Inverse piezoelectric stress in a laterally clamped AlGaN barrier

RESULT

A c-plane AlGaN barrier has its in-plane strain ε₁ fixed by the layers to which it is bonded. Its top surface is free, and a field E acts along the c axis. The in-plane stress is then

σ₁ = Y ε₁ + ē E, (1)

Y = c₁₁ + c₁₂ − 2c₁₃²/c₃₃, ē = e₃₃c₁₃/c₃₃ − e₃₁.

E is counted positive along +c. In an N-polar transistor the outward surface normal points along −c. A field of outward component F therefore has E = −F, and

σ₁ = Y ε₁ − ē F (N-polar). (2)

If ē is positive and the barrier is under tension, an outward field lowers the tension of an N-polar barrier. The same outward field raises the tension of a metal-polar barrier, for which E = +F.

A cell of two ions and three kinds of spring reproduces (1) exactly. Its stress is

σ₁ = √3 k₃ε₁/H + Z b E/(3√3 h H²), (3)

with the symbols defined below. The stiffnesses of the cation–anion bonds do not appear in (3), although each of the constants c₁₁ + c₁₂, c₁₃, c₃₃, e₃₁ and e₃₃ of the cell depends on them.

CONVENTIONS AND PREMISES

The direction +c runs from a cation to the anion bonded to it along the c axis. Axis 3 lies along +c, and axes 1 and 2 lie in the plane. Tensile stress and extension are positive. Strains are measured from the stress-free lattice of the barrier at E = 0, and the clamping sets ε₁ = ε₂ with no in-plane shear. The elastic constants are those at constant field. The piezoelectric constants are defined by the stress −e₃₁E or −e₃₃E that the field produces at fixed strain.

The response is linear, and all quantities vary along the c axis alone. The gate exerts no traction on the barrier, and electrostatic body forces and surface tractions are left out.

PROOF OF THE GENERAL STATEMENT

For equal in-plane strains and a field along c, the linear piezoelectric law of a wurtzite crystal reads

σ₁ = (c₁₁ + c₁₂)ε₁ + c₁₃ε₃ − e₃₁E,
σ₃ = 2c₁₃ε₁ + c₃₃ε₃ − e₃₃E.

Mechanical equilibrium along the axis requires dσ₃/dz = 0. Since σ₃ vanishes at the free surface, it vanishes at every depth. The second line then gives the thickness strain

ε₃ = (e₃₃E − 2c₁₃ε₁)/c₃₃. (4)

Inserting (4) into the first line gives

σ₁ = (c₁₁ + c₁₂)ε₁ + (c₁₃/c₃₃)(e₃₃E − 2c₁₃ε₁) − e₃₁E,

which is (1). Because σ₃ = 0 at every depth, (1) holds for a barrier at the surface and for one buried below a channel, each with its own constants, strain and field.

The two parts of ē have separate origins. At fixed thickness the field produces the in-plane stress −e₃₁E. The free surface lets the field change the thickness by the strain e₃₃E/c₃₃, and the coupling c₁₃ turns this change into the in-plane stress e₃₃c₁₃E/c₃₃.

THE TWO-ION CELL

Each cation is bonded to one anion above it, at distance b along +c. It is also bonded to three anions below it, at vertical distance h and horizontal distance ρ, placed at equal angles around the axis. The vertical bond has spring constant k₁, and each inclined bond has spring constant k₂. Neighbouring anions within a layer are joined by springs k₃ of length √3ρ, three for each cell. All springs are relaxed in the reference state.

The cell height is H = b + h. The area per cell is (3√3/2)ρ², so the cell volume is

Ω = (3√3/2)ρ²H.

Besides the strains ε₁ and ε₃ there is one internal coordinate w. It is the displacement of the cations along +c, relative to the anions, beyond the positions that the homogeneous strain gives them. By the threefold symmetry the cation has no sideways displacement. The ions carry charges +Z and −Z, and the field couples to the cell through the energy −ZEw.

To first order the vertical bond lengthens by

x = bε₃ − w.

An inclined bond has length ℓ = √(ρ² + h²). Projecting the change of its end-to-end vector on its direction gives the extension (ρ²ε₁ + h²ε₃ + hw)/ℓ. With g = ρ²/h this equals hy/ℓ, where

y = gε₁ + hε₃ + w.

The three inclined bonds together act on y with the stiffness K = 3k₂h²/ℓ². Each in-plane spring lengthens by √3ρε₁. The energy of the cell is therefore

U = ½k₁x² + ½Ky² + (9/2)k₃ρ²ε₁² − ZEw. (5)

DIRECT SOLUTION

The free surface requires ∂U/∂ε₃ = 0, and the internal coordinate is at rest when ∂U/∂w = 0:

b k₁x + h K y = 0,
−k₁x + K y = ZE.

These two equations fix the two spring forces without reference to the stiffnesses:

k₁x = −ZE h/H, K y = ZE b/H. (6)

A field along +c thus compresses the vertical bond and stretches the inclined ones. A field along −c does the opposite.

A change dε₁ of both in-plane strains does the work 2σ₁dε₁ per unit volume. Hence

σ₁ = ½(∂U/∂ε₁)/Ω = ½(gKy + 9k₃ρ²ε₁)/Ω.

Inserting Ky from (6), together with g and Ω, gives (3). The bond stiffnesses are absent because (6) determines the bond forces by balance alone.

The thickness strain follows from x + y = Hε₃ + gε₁:

ε₃ = [−gε₁ + (ZE/H)(b/K − h/k₁)]/H. (7)

COMPARISON WITH THE GENERAL STATEMENT

To find the constants of the cell, w is eliminated at fixed strains and field. Define

D = Hε₃ + gε₁, k = k₁K/(k₁ + K), β = K/(k₁ + K).

The condition ∂U/∂w = 0 gives x = βD − ZE/(k₁ + K), and (5) becomes

U = ½kD² + (9/2)k₃ρ²ε₁² − ZE(bε₃ − βD) − Z²E²/[2(k₁ + K)].

The last term does not depend on strain. For equal in-plane strains, the strain-dependent energy density of the general law is

(c₁₁ + c₁₂)ε₁² + 2c₁₃ε₁ε₃ + ½c₃₃ε₃² − (2e₃₁ε₁ + e₃₃ε₃)E.

Matching coefficients gives

c₁₁ + c₁₂ = ½(kg² + 9k₃ρ²)/Ω,
c₁₃ = ½kHg/Ω,
c₃₃ = kH²/Ω,
e₃₁ = −½Zβg/Ω,
e₃₃ = Z(b − βH)/Ω.

Hence c₁₃/c₃₃ = ½g/H. The combinations required by (1) are

Y = ½(kg² + 9k₃ρ²)/Ω − ½kg²/Ω = (9/2)k₃ρ²/Ω = √3k₃/H,

ē = (Z/Ω)[½(b − βH)g/H + ½βg] = ½Zbg/(HΩ) = Zb/(3√3hH²).

These are the coefficients of (3). In Y the series stiffness k cancels, and in ē the share β cancels. The general statement and the direct solution agree for every positive choice of the springs and lengths.

If the thickness were held fixed instead, the field coefficient would be −e₃₁ = ½Zβg/Ω, which does depend on the bond stiffnesses through β.

NUMBERS FOR AN N-POLAR MODEL BARRIER

The following parameters are assumed. They define a model cell and are not data for an AlGaN alloy.

Lengths: b = 0.2 nm, h = 0.08 nm, ρ = 0.18 nm.
Springs: k₁ = 300 N/m, k₂ = 250 N/m, k₃ = 70 N/m.
Charge: Z = 1 elementary charge.

The matched constants are

c₁₁ + c₁₂ = 738 GPa,
c₁₃ = 211 GPa,
c₃₃ = 291 GPa,
e₃₁ = −0.402 C/m²,
e₃₃ = 0.804 C/m².

The two routes to the coefficients give

Y from the constants: 433 GPa; from the direct solution: 433 GPa.
ē from the constants: 0.983 C/m²; from the direct solution: 0.983 C/m².

The spring constant k₁ of the vertical bond is varied in the plot of ē and its two parts, while k₂, k₃, the lengths and the charge keep the values listed above. As k₁ grows, the fixed-thickness part −e₃₁ falls and the part e₃₃c₁₃/c₃₃ from the thickness change rises. Their sum ē stays at 0.983 C/m² throughout.

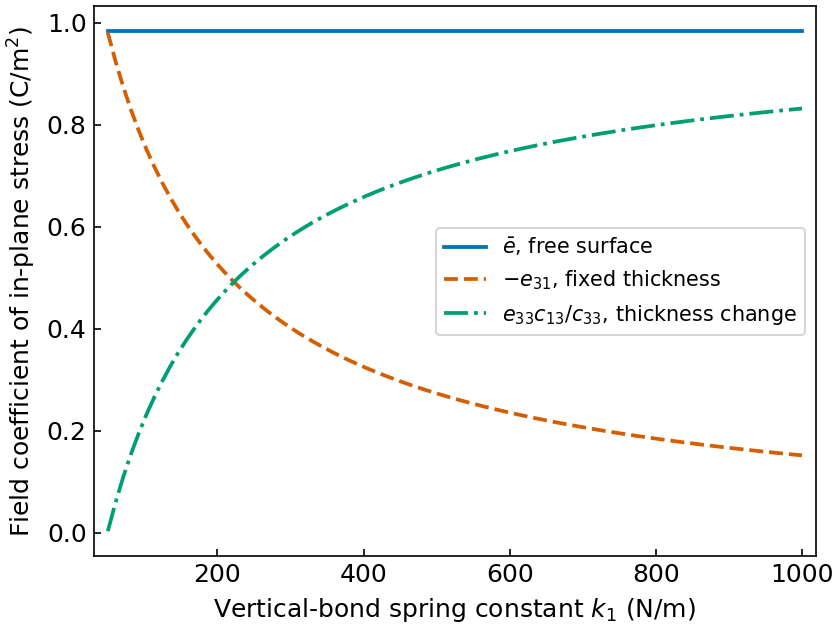

Let the clamping impose a tensile strain of 0.5 percent, and let the field in the barrier have magnitude 0.2 V/nm and point outward. This is the direction of the field when the barrier lies between channel and gate and the potential falls from the channel to the gate. In the N-polar transistor this field is reversed relative to +c, so E is negative. The stresses are

without field: σ₁ = 2.17 GPa,
N-polar, outward field: σ₁ = 1.97 GPa,
metal-polar, outward field: σ₁ = 2.36 GPa.

The field removes 9.08 percent of the field-free tension in the N-polar model. In the metal-polar model it adds the same amount. The two polarities therefore differ in stress by twice ēF, or 0.393 GPa at equal strain and equal outward field.

The thickness responds as well. By (4) the strain ε₃ is −0.723 percent without field and −0.778 percent in the N-polar case with the field. The barrier becomes thinner under the reversed field because e₃₃ is positive for these parameters. In the cell this sign requires bk₁ > hK, which the chosen springs satisfy.

CONSEQUENCE FOR THE STRESS LOAD

At fixed ε₁, (2) gives dσ₁/dF = −ē for an N-polar barrier. With ē > 0 and Yε₁ > 0, its tension falls linearly with the outward field and reaches zero at

F₀ = Yε₁/ē.

For the model cell F₀ = 2.20 V/nm, obtained by continuing the linear law to that field. Beyond F₀ the linear law gives compression. If the field in the N-polar barrier points inward instead, F is negative and the inverse piezoelectric term adds to the tension. The sign of the stress change is thus set by the direction of the field relative to +c, and the polarity of the layer enters by fixing how +c lies relative to the surface.